# Emitter-push supersaturation from neutral phosphorus-interstitial pairs

I want the self-interstitial supersaturation that a phosphorus emitter sets up in the silicon beneath it, where a boron marker lies. Phosphorus moves inward as a pair with an interstitial. When the pair dissociates, the interstitial is released and has to return to the surface as a free defect. The concentration gradient that drives this return flow fixes the supersaturation.

## Premises and notation

The depth $x$ runs inward from the wafer surface at $x=0$, and a positive flux points inward. The wafer carries identical emitters on both faces, so its mid-plane $x=L$ is a symmetry plane. All quantities depend on $x$ and time alone, and the temperature is uniform.

- $C$ is the concentration of substitutional, electrically active phosphorus $\mathrm{P}^+$, with surface value $C_s$. This species is immobile.
- $C_I$ is the concentration of free neutral interstitials $\mathrm{I}^0$, with diffusivity $D_I$.
- $C_P$ is the concentration of neutral mobile pairs $(\mathrm{PI})^0$, with diffusivity $D_P$.
- $n$ and $p$ are the electron and hole concentrations, and $n_i$ is the intrinsic concentration.

I use these premises:

1. The solution is dilute and the carriers obey Boltzmann statistics, so mass action holds and $np=n_i^2$.
2. Pairing is fast enough to stay in local equilibrium.
3. Interstitials have no bulk sources or sinks apart from pairing. In particular, recombination with vacancies is left out.
4. Storage of interstitials, free plus paired, is dropped from their balance (quasi-steady state).
5. The surface holds free interstitials at their equilibrium concentration $C_I^*$.
6. Phosphorus is absent at the marker and from there to the mid-plane.

Forming a neutral interstitial exchanges no electron with the crystal. Under premise 1 its equilibrium concentration $C_I^*$ is therefore independent of the Fermi level, and so it is the same in the emitter and beneath it. I define the supersaturation ratio

$$
s(x)=\frac{C_I(x)}{C_I^*},\qquad s(0)=1 .
$$

## Step 1: how many pairs there are

The charge-balanced pairing reaction is

$$
\mathrm{P}^+ + \mathrm{I}^0 + e^- \rightleftharpoons (\mathrm{PI})^0 .
$$

With equilibrium constant $K$, mass action gives

$$
C_P = K\,C\,n\,C_I = K\,C\,n\,C_I^*\,s .
$$

The factor $n$ comes from the electron that neutralises the donor charge.

I now replace $K$ and $D_P$ by one transport coefficient. In intrinsic material with equilibrium interstitials, $n=n_i$ and $s=1$, so the pair flux is

$$
J_P=-D_P\frac{\partial C_P}{\partial x}
=-D_P K n_i C_I^*\,\frac{\partial C}{\partial x}
\equiv -D_i\frac{\partial C}{\partial x},
\qquad D_i=D_PKn_iC_I^* .
$$

This defines the intrinsic pair-mediated diffusivity $D_i$. Substituting it into the general pair concentration gives

$$
D_P C_P = D_i\,C\,\frac{n}{n_i}\,s .
$$

## Step 2: the interstitial balance

Let $r$ be the net rate of pair formation per volume. The two mobile species obey

$$
\frac{\partial C_I}{\partial t}=-\frac{\partial J_I}{\partial x}-r,
\qquad
\frac{\partial C_P}{\partial t}=-\frac{\partial J_P}{\partial x}+r .
$$

Adding them removes $r$:

$$
\frac{\partial (C_I+C_P)}{\partial t}=-\frac{\partial (J_I+J_P)}{\partial x}.
$$

By premise 4 the left side is set to zero, so $J_I+J_P$ is independent of $x$. Reflection about the mid-plane reverses the sign of a flux but leaves the wafer unchanged, so the sum vanishes at $x=L$. It therefore vanishes at every depth:

$$
J_I+J_P=0 .
$$

Each phosphorus atom carried inward by a pair is matched by one free interstitial travelling outward.

## Step 3: integrating the zero-flux condition

Both mobile species are neutral, so neither has a drift term in the built-in electric field. Their fluxes are purely diffusive, and with constant $D_I$ and $D_P$ the condition becomes

$$
-\frac{\partial}{\partial x}\left(D_I C_I + D_P C_P\right)=0 .
$$

I abbreviate

$$
\Gamma=D_I C_I^*,\qquad
g(x)=\frac{D_i\,C(x)}{\Gamma}\,\frac{n(x)}{n_i}.
$$

Here $\Gamma$ measures the capacity of free interstitials to carry a flux, and $g$ is the ratio of $D_PC_P$ to $D_IC_I$. With the result of step 1,

$$
D_IC_I+D_PC_P=\Gamma\,s\,(1+g),
$$

so $s(1+g)$ is independent of depth. At the surface $s=1$ and $g=g_s$, which fixes the constant:

$$
s(x)=\frac{1+g_s}{1+g(x)} .
$$

The differential form leads to the same place. Expanding the derivative gives $(1+g)s'+g's=0$, hence

$$
\ln s(x)=-\int_0^x\frac{g'(x')}{1+g(x')}\,dx'
=\ln\frac{1+g_s}{1+g(x)} .
$$

The integral depends on the end values of $g$ alone, so the shape of the phosphorus profile between them drops out.

## Step 4: the result beyond the emitter

Where phosphorus is absent, $C=0$ and therefore $g=0$. The supersaturation there is uniform:

$$
\boxed{\,s_{\text{deep}}=1+\frac{D_i\,C_s}{D_I\,C_I^*}\,\frac{n_s}{n_i}\,}
$$

The surface electron concentration $n_s$ follows from charge neutrality. Neutral pairs and neutral interstitials carry no charge, so with phosphorus as the sole dopant in the emitter $n-p=C$. Using $p=n_i^2/n$,

$$
n^2-Cn-n_i^2=0,
\qquad
n_s=\frac{C_s}{2}+\sqrt{\frac{C_s^2}{4}+n_i^2}.
$$

I took the positive root because $n>0$.

Two limits show how the emitter doping enters. For $C_s\ll n_i$, $n_s\to n_i$ and the excess is linear in the doping:

$$
s_{\text{deep}}-1\to \frac{D_iC_s}{D_IC_I^*}.
$$

For $C_s\gg n_i$, $n_s\to C_s$ and the excess becomes quadratic:

$$
s_{\text{deep}}-1\to \frac{D_iC_s^2}{n_i\,D_IC_I^*}.
$$

## Step 5: what this does to the phosphorus itself

The pair flux is $J_P=-\Gamma\,\partial(sg)/\partial x$. Inserting $s(x)$,

$$
J_P=-\Gamma(1+g_s)\frac{\partial}{\partial x}\frac{g}{1+g}
=-\Gamma\,\frac{1+g_s}{(1+g)^2}\,\frac{\partial g}{\partial x}.
$$

To express this through the gradient of $C$, I need the derivative of $Cn$. Differentiating the neutrality condition gives $dn/dC=n/(2n-C)$. Since $2n-C=n+p$ and $n+p+C=2n$,

$$
\frac{d(Cn)}{dC}=n+\frac{Cn}{n+p}=\frac{2n^2}{n+p}=\frac{2n^3}{n^2+n_i^2}.
$$

The flux then reads $J_P=-D_{\text{eff}}\,\partial C/\partial x$ with

$$
D_{\text{eff}}=D_i\,\frac{1+g_s}{(1+g)^2}\,
\frac{2n^3}{n_i\,(n^2+n_i^2)} .
$$

In the dilute tail $g\to0$ and $n\to n_i$, so $D_{\text{tail}}=D_i\,s_{\text{deep}}$. At the surface $g=g_s$, and one factor $1+g_s$ remains in the denominator. The ratio of the two is

$$
\frac{D_{\text{tail}}}{D_{\text{surface}}}
=s_{\text{deep}}^2\,\frac{n_i\,(n_s^2+n_i^2)}{2n_s^3}.
$$

## Step 6: the response of the boron marker

For the marker I add four premises: boron moves by pairing with interstitials alone, this pairing is in local equilibrium, the boron pairs are dilute compared with substitutional boron, and the boron concentration is in the tracer limit. The last premise means that boron changes neither $n=n_i$ nor the interstitial balance.

At fixed $n=n_i$, mass action makes the boron-pair concentration proportional to $C_B\,s$, whatever the charge of the pair. Uniform $n$ also means that no electric field acts on the pair. With $D_B$ the intrinsic boron diffusivity at $s=1$, and with $s=s_{\text{deep}}$ uniform around the marker,

$$
\frac{\partial C_B}{\partial t}=D_B\,s_{\text{deep}}\,\frac{\partial^2 C_B}{\partial x^2}.
$$

A Gaussian marker of initial standard deviation $\sigma_0$, far enough from both boundaries to be treated on an infinite line, stays Gaussian. If $s_{\text{deep}}$ is held constant for a time $t$, its width obeys

$$
\sigma^2=\sigma_0^2+2D_B\,s_{\text{deep}}\,t .
$$

## Numerical illustration: a solar-cell emitter at 850 °C

I take a model emitter with active surface concentration $C_s=$ 10²⁰ cm$^{-3}$, held at 850 °C for 1800 s above a boron marker with $\sigma_0=$ 10 nm. The material parameters are assumed for this model:

| Assumed parameter | Value |
|---|---|
| $n_i$ | 3 × 10¹⁸ cm$^{-3}$ |
| $D_i$ | 10⁻¹⁶ cm$^2$ s$^{-1}$ |
| $\Gamma=D_IC_I^*$ | 2 × 10⁴ cm$^{-1}$ s$^{-1}$ |
| $D_B$ | 2 × 10⁻¹⁶ cm$^2$ s$^{-1}$ |

I need no separate values of $D_I$ and $C_I^*$, because the result contains their product alone.

Neutrality gives $n_s=$ 1.00 × 10²⁰ cm$^{-3}$, so $n_s/n_i=$ 33.4. The pair-to-free transport ratio at the surface is

$$
g_s=\frac{D_iC_s}{\Gamma}\,\frac{n_s}{n_i},
$$

which evaluates to 16.7. The supersaturation beyond the emitter is therefore $s_{\text{deep}}=1+g_s=$ 17.7.

The marker broadens to $\sigma=$ 37.1 nm. With equilibrium interstitials, $s=1$, the same anneal would give 13.1 nm. In the phosphorus profile, the tail diffusivity is 4.69 times the surface diffusivity. These numbers belong to the model, since they rest on the assumed parameters.

At what doping does the emitter's push change from linear to quadratic growth? The plot shows the excess $s_{\text{deep}}-1$ against $C_s$ together with its two limits from step 4, with $n_i$, $D_i$ and $\Gamma$ held at their values in the table. The full result follows the linear limit at low doping, bends upward around $C_s=n_i$, where the two limits cross, and joins the quadratic limit at high doping.

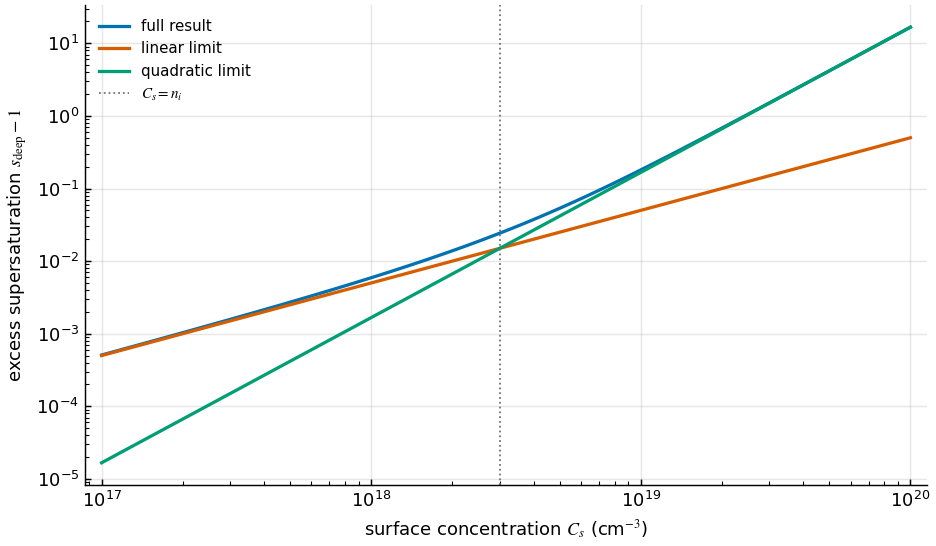

The push on the marker thus follows from the surface state of the emitter: $C_s$ and $n_s$ set the pair transport there, and $D_IC_I^*$ sets the supersaturation needed to return the interstitials.